A 20 nm iron-like film on a stiff oxide loses a fifth of its magnetization $M$ within a laser pulse. The loss is uniform in depth, and its rate has a full width of 0.4 ps at half maximum. A shear wave then reaches the film–substrate interface. Two explanations are on the table:

- **Heat leak alone.** The film heats by 150 K. Because its crystal axes are slightly tilted (the miscut), part of the thermal stress acts as shear. This stress switches on and stays on.
- **Heat leak plus spin transfer.** The lattice also takes up the angular momentum lost by the spins. This adds a shear stress that lasts only as long as the loss.

The curves come from an elastic-wave model with rough material values and an estimated size for the leak. In the model, the thermal stress rises in step with the loss of magnetization. Panel (b) shows the interface velocity with both stresses present, for two opposite directions of $M$.

In your sample, $M$ is pinned along $+x$ and can't be reversed. The miscut is known only to be below 0.5°. You have time to average the noise down for just one quantity. With $d$ the film thickness and $c$ its shear-wave speed, which quantity best decides between the explanations?

**A.** The velocity at the centre of the loss pulse, $t=0$, when the transfer stress is greatest.

**B.** The interface displacement built up from before the pulse until 4.5 ps, so that the whole transfer impulse is counted.

**C.** The velocity at $t=d/c$, when the middle of the wave from the film's free face arrives.

**D.** The change in velocity from 3 ps to 8 ps, because the wave from the free face arrives reversed and twice as strong.

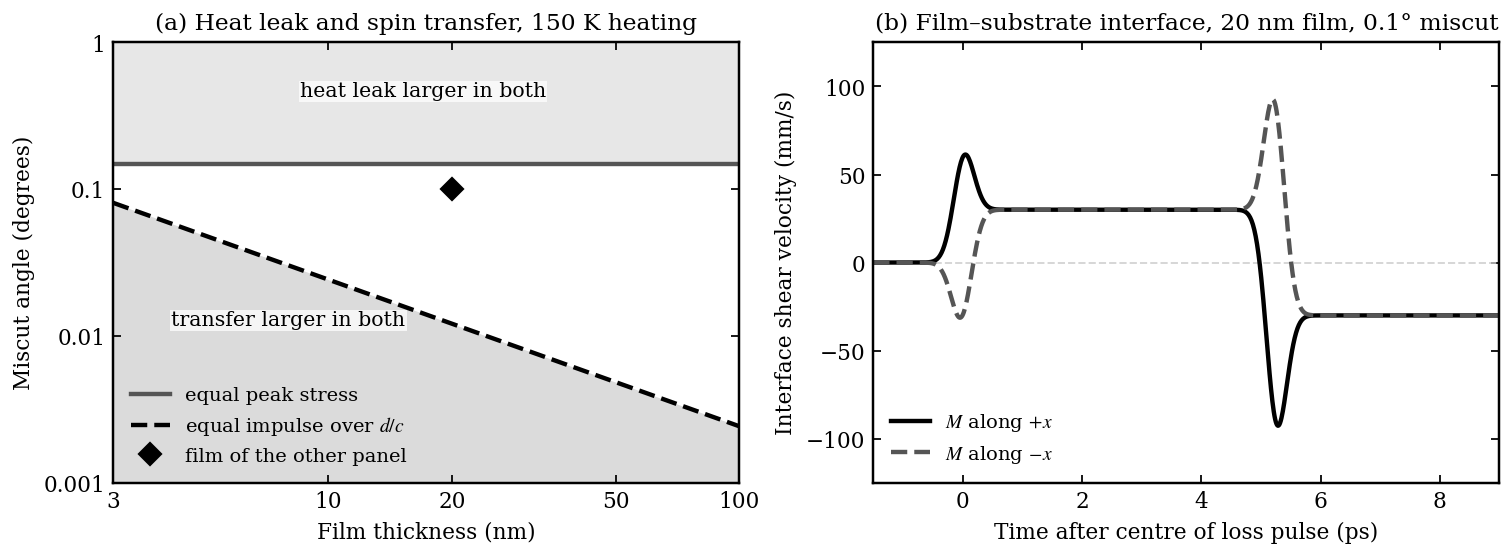

**Answer: C**

The sample can't be reversed, but the calculation can. Thermal stress is the same for $+M$ and $-M$, while the transfer stress changes sign. The mean of the two curves in panel (b) is therefore the heat leak alone, and half their difference is the transfer alone.

Take that mean at the second burst, at $t=d/c\approx5.2$ ps. The curves are mirror images about the zero line there, so the heat leak contributes nothing. The reason is a matter of counting. Let the thermal stress at the interface produce a velocity step $+v$. The free face sends a step that arrives as $-2v$, and at $t=d/c$ exactly half of it has come in:

$$v-\tfrac12(2v)=0 .$$

The size of $v$ drops out, and with it the unknown miscut. Even a sample in the upper band of panel (a), where the heat leak wins by both measures, would give zero here if heat acted alone. With spin transfer, the velocity should be what the solid curve shows at that moment, close to its lowest point.

The price is timing. At a miscut of 0.5°, the heat-only velocity would fall from $+150$ to $-150$ mm/s as the second step arrives. The steepest part of a step smoothed by a 0.4 ps Gaussian covers a fraction $0.94/0.4=2.35$ of its height per picosecond. An error of 0.05 ps then lets in

$$300\times2.35\times0.05\approx35\ \text{mm/s},$$

which is still less than half of the transfer signal. At $c=20/5.2\approx3.8$ nm/ps, that time error corresponds to about 0.2 nm of film thickness, so the thickness has to be known to roughly one atomic layer. A thermal stress that lags behind the loss would shift the zero later by the same lag, which must be included in the timing budget.

**Why A fails.** At $t=0$ the solid curve is near $+60$ mm/s and the dashed one near $-30$ mm/s. Their mean gives 15 mm/s from heat, and half their difference gives 45 mm/s from transfer. The transfer is the larger part, but a single reading of 60 mm/s doesn't reveal the split. Heat alone would produce it at four times the drawn miscut, 0.4°, which your sample may have.

**Why B fails.** Integration favours the stress that lasts. The plateau at 30 mm/s moves the interface by about $30\times4.5=135$ fm, since 1 mm/s for 1 ps is 1 fm. The first transfer burst adds only about $45\times0.4=18$ fm. Heat alone would give the same total if the miscut were 0.113° instead of 0.1°. Panel (a) carries the same warning: the diamond lies below the solid line but well above the dashed one. The factor between the diamond and the dashed line directly below it is the ratio of the two impulses over a full crossing time $d/c$.

**Why D fails.** The reversal and doubling are real, but they belong to any uniform stress in the film, whatever its origin. By 3 ps the first transfer burst is over, and by 8 ps so is the second. The solid and dashed curves coincide at both times, so the change between them is pure heat leak. This quantity would be a good way to find the size of the leak, and it would come out the same if spin transfer did not exist.